# Shape instability of a growing circular island

A circular island one layer high grows by capturing adatoms from the terrace around it. Its edge receives a small ripple with $m$ periods around the circumference. Does the ripple grow or decay, and does the island become more or less round? At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

Polar coordinates $(r,\theta)$ have their origin at the island's centre. The terrace occupies the region outside the edge, and $n(r,\theta,t)$ is the number of adatoms per unit area there. The premises are:

1. **Quasi-static diffusion.** The diffusion coefficient $D$ is isotropic. At each instant $n$ obeys $\nabla^2 n=0$ outside the island. Deposition and evaporation in this region are left out, so the supply arrives from far away.
2. **One-sided growth.** The edge exchanges atoms with the outer terrace alone. Transport along the edge is left out.
3. **Fast attachment.** The density at the edge equals the local equilibrium density.
4. **Isotropic edge.** The edge energy per unit length, $b$, does not depend on orientation. It therefore equals the step stiffness.
5. **Dilute adatoms.** Each attached atom enlarges the island by the atomic area $a$, and $an\ll1$ at the edge. Adatoms swept over by the moving edge are therefore left out of the atom balance.
6. **Weak curvature effect.** The length $\ell=ab/(k_BT)$ is much smaller than the island radius $R$.
7. **Small ripple.** Terms beyond first order in the ripple amplitude are dropped. The density change caused by the ripple vanishes far from the island.

Curvature $\kappa$ is positive for a convex island, so a circle has $\kappa=1/R$. The speed $V=dR/dt$ is positive for growth.

## 2. The density at a curved edge

**Predict:** should the equilibrium density beside a convex edge be higher or lower than beside a straight one?

Moving an edge element outward so that it sweeps an area $dA$ changes the edge length by $\kappa\,dA$. For a circle this reads $d(2\pi R)/d(\pi R^2)=1/R$. One attached atom sweeps the area $a$, so it costs the additional energy $ab\kappa$.

Let $n_{eq}$ be the density in equilibrium with a straight edge. The chemical potential of dilute adatoms, measured from its value at $n_{eq}$, is $k_BT\ln(n/n_{eq})$. Equating it to $ab\kappa$ gives

$$n_{edge}=n_{eq}\,e^{ab\kappa/k_BT}\simeq n_{eq}(1+\ell\kappa).$$

The last step uses premise 6. The density is higher beside a convex edge.

## 3. The round island

For a circle, $n_0$ depends on $r$ alone, and $\nabla^2n_0=0$ becomes

$$\frac1r\frac{d}{dr}\left(r\frac{dn_0}{dr}\right)=0.$$

Hence $r\,dn_0/dr$ is constant. The inward diffusion current per unit edge length is $D\,dn_0/dr$, and each arriving atom adds the area $a$. The speed is therefore

$$V=aD\,n_0'(R).$$

This fixes the constant, and the edge condition fixes the remaining one:

$$n_0(r)=n_{eq}\left(1+\frac{\ell}{R}\right)+\frac{VR}{aD}\ln\frac rR .$$

**Predict:** what is the sign of $n_0''(R)$?

Differentiation gives

$$n_0'(R)=\frac{V}{aD},\qquad n_0''(R)=-\frac{V}{aDR}.$$

The gradient weakens outward because the same total current crosses ever larger circles.

## 4. Ripple the edge

Let the edge be

$$\rho(\theta,t)=R(t)+\varepsilon(t)\cos m\theta,\qquad m=1,2,3,\ldots$$

A general small ripple is a Fourier sum of such terms and their rotated copies. At first order they evolve independently.

**Predict:** for which $m$ does the curvature stay unchanged at first order?

The curvature of a polar curve, with primes on $\rho$ denoting $\theta$ derivatives, is

$$\kappa=\frac{\rho^2+2\rho'^2-\rho\rho''}{(\rho^2+\rho'^2)^{3/2}}.$$

Set $x=(\varepsilon/R)\cos m\theta$. Since $\rho'^2$ is second order and $\rho''=-m^2Rx$,

$$\kappa\simeq\frac1R\,\frac{1+2x+m^2x}{1+3x}\simeq\frac1R+\frac{(m^2-1)\varepsilon}{R^2}\cos m\theta .$$

The answer is $m=1$, which shifts the circle without deforming it at this order.

## 5. The disturbed adatom field

Write $n=n_0+n_1$. The correction obeys Laplace's equation, varies as $\cos m\theta$ and vanishes at large $r$. The radial solutions are $r^m$ and $r^{-m}$, and the decaying one gives

$$n_1=\varepsilon C\left(\frac Rr\right)^m\cos m\theta .$$

**Predict:** the edge condition holds at $r=\rho$, not at $r=R$. Which extra term does this create?

Expanding the density at the displaced edge gives

$$n(\rho,\theta)\simeq n_0(R)+\varepsilon\left[n_0'(R)+C\right]\cos m\theta .$$

The extra term is $n_0'(R)$. The edge condition of section 2 requires this to equal $n_{eq}(1+\ell\kappa)$. Comparing the coefficients of $\varepsilon\cos m\theta$ yields

$$C=\frac{n_{eq}\ell(m^2-1)}{R^2}-\frac{V}{aD}.$$

The two terms have opposite signs for $m\ge2$. The first comes from edge energy, and the second from the bump's position in a richer part of the adatom field.

## 6. The growth rate of the ripple

The normal speed of the edge is $aD$ times the normal gradient of $n$. In polar form, the common geometric factor $\rho/\sqrt{\rho^2+\rho'^2}$ cancels from both sides, leaving

$$\frac{\partial\rho}{\partial t}=aD\left[\frac{\partial n}{\partial r}-\frac{\rho'}{\rho^2}\frac{\partial n}{\partial\theta}\right]_{r=\rho}.$$

Both factors in the last product are first order, so the product is second order and drops out. The radial gradient is

$$\left.\frac{\partial n}{\partial r}\right|_{\rho}\simeq n_0'(R)+\varepsilon\left[n_0''(R)-\frac{mC}{R}\right]\cos m\theta .$$

The left side is $V+\dot\varepsilon\cos m\theta$. Matching the ripple terms gives

$$\frac{\dot\varepsilon}{\varepsilon}=aD\left[n_0''(R)-\frac{mC}{R}\right].$$

**Predict:** insert $n_0''(R)$ and $C$. Which factor can be taken out of both resulting terms?

The substitution gives

$$\frac{\dot\varepsilon}{\varepsilon}=-\frac VR+\frac{mV}{R}-\frac{aDn_{eq}\ell\,m(m^2-1)}{R^3}.$$

Since $m^2-1=(m-1)(m+1)$, the common factor is $m-1$:

$$\boxed{\;\sigma_m\equiv\frac{\dot\varepsilon}{\varepsilon}=(m-1)\left[\frac VR-\frac{G\,m(m+1)}{R^3}\right],\qquad G=\frac{a^2Dn_{eq}b}{k_BT}\;}$$

Here $a^2$ is the square of an **area**, so $G$ has the dimension of volume per time. One factor $a$ comes from the energy cost per atom, and the other converts captured atoms into island area.

For $m=1$ the rate is zero, as it must be for a displaced circle in an unbounded terrace.

## 7. Does the island lose its roundness?

For $m\ge2$, the ripple amplitude grows when

$$VR^2>m(m+1)G .$$

The lowest amplitude threshold belongs to $m=2$, namely $R=\sqrt{6G/V}$ at a given speed.

**Predict:** does an island become less round as soon as $\varepsilon$ grows?

The island grows too. Its departure from roundness is measured by $\varepsilon/R$, whose logarithmic rate is

$$s_m=\sigma_m-\frac VR=(m-2)\frac VR-\frac{G\,m(m^2-1)}{R^3}.$$

For $m=2$ this equals $-6G/R^3$. The relative elliptical distortion decays at every radius, even while its absolute amplitude grows.

For $m\ge3$, the relative distortion grows when

$$\frac{VR^2}{G}>f_m,\qquad f_m=\frac{m(m^2-1)}{m-2}.$$

To find the lowest threshold, compare neighbours:

$$\frac{f_{m+1}}{f_m}=\frac{m^2-4}{(m-1)^2}.$$

This ratio exceeds 1 when $2m>5$, hence for every integer $m\ge3$. The lowest threshold is $f_3=24$, so loss of roundness begins at

$$R_s=\sqrt{\frac{24G}{V}} .$$

Below $R_s$, all relative distortions with $m\ge2$ decay. Above it, at least the threefold one grows.

The speed may itself change with radius. If a fixed number $J$ of atoms reaches the island per unit time, then $V=aJ/(2\pi R)$. The condition $VR^2>24G$ becomes

$$R>\frac{48\pi G}{aJ}.$$

Small islands thus approach roundness and larger ones lose it under this supply as well.

**Predict:** above the threshold, which ripple grows fastest?

Treat $m$ as continuous for a moment. Setting $d\sigma_m/dm=0$ gives

$$m_*=\sqrt{\frac13\left(\frac{VR^2}{G}+1\right)} .$$

The second derivative, $-6Gm/R^3$, is negative. The fastest integer mode is therefore one of the integers next to $m_*$, or $m_*$ itself if it is an integer. Subtracting $V/R$ shifts all modes equally, so the same mode has the largest $s_m$.

## 8. Numerical illustration: a model Si island on Si(111)

Consider a model island at 1000 K with radius 200 nm and instantaneous edge speed 1 nm/s. The model uses these assumed parameters:

- atomic area $a$ = 0.06 nm²
- diffusion coefficient $D$ = 3 × 10⁶ nm²/s
- equilibrium density $n_{eq}$ = 0.01 nm⁻²
- step stiffness $b$ = 0.3 eV/nm

The results belong to this model rather than to a measured Si surface.

First check the small ratios. They are $VR/D$ = 6.67 × 10⁻⁵, $\ell/R$ = 0.00104 and $an_0(R)$ = 6.01 × 10⁻⁴. All three are below 1/100. The first is the ratio of the diffusion time $R^2/D$ to the growth time $R/V$.

The edge-energy coefficient is $G$ = 376 nm³/s. At the stated speed, the two thresholds are:

- growth of the twofold amplitude: $R$ = 47.5 nm
- loss of roundness: $R_s$ = 95.0 nm

**Predict:** the chosen island is larger than both thresholds. Which of the relative distortions in the table still decays?

| $m$ | amplitude rate $\sigma_m$ (s⁻¹) | relative rate $s_m$ (s⁻¹) |
|---:|---:|---:|
| 2 | 0.00472 | −2.82 × 10⁻⁴ |
| 3 | 0.00887 | 0.00387 |
| 5 | 0.0144 | 0.00936 |
| 6 | 0.0151 | 0.0101 |
| 7 | 0.0142 | 0.00921 |

The twofold relative distortion decays although its amplitude grows. The continuous maximum lies at $m_*$ = 5.98, and the sixfold ripple is the fastest integer mode. At this instant, the model island is losing its roundness.

The twofold relative distortion decays at every radius shown, whereas the threefold and fourfold ones pass from decay to growth as the radius increases. The curves give $s_m$ against $R$ at the fixed speed $V$ = 1 nm/s and temperature 1000 K, with the other model parameters as listed above. The threefold curve crosses zero first, at $R_s$ = 95.0 nm.

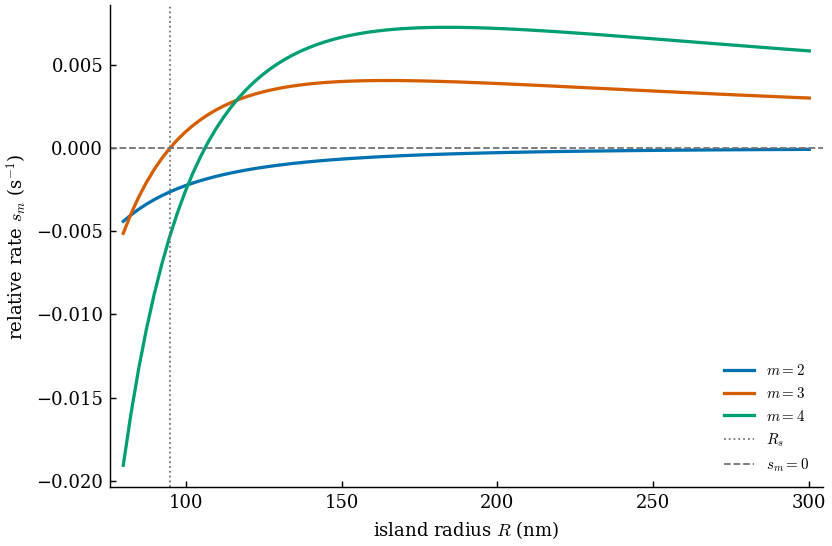

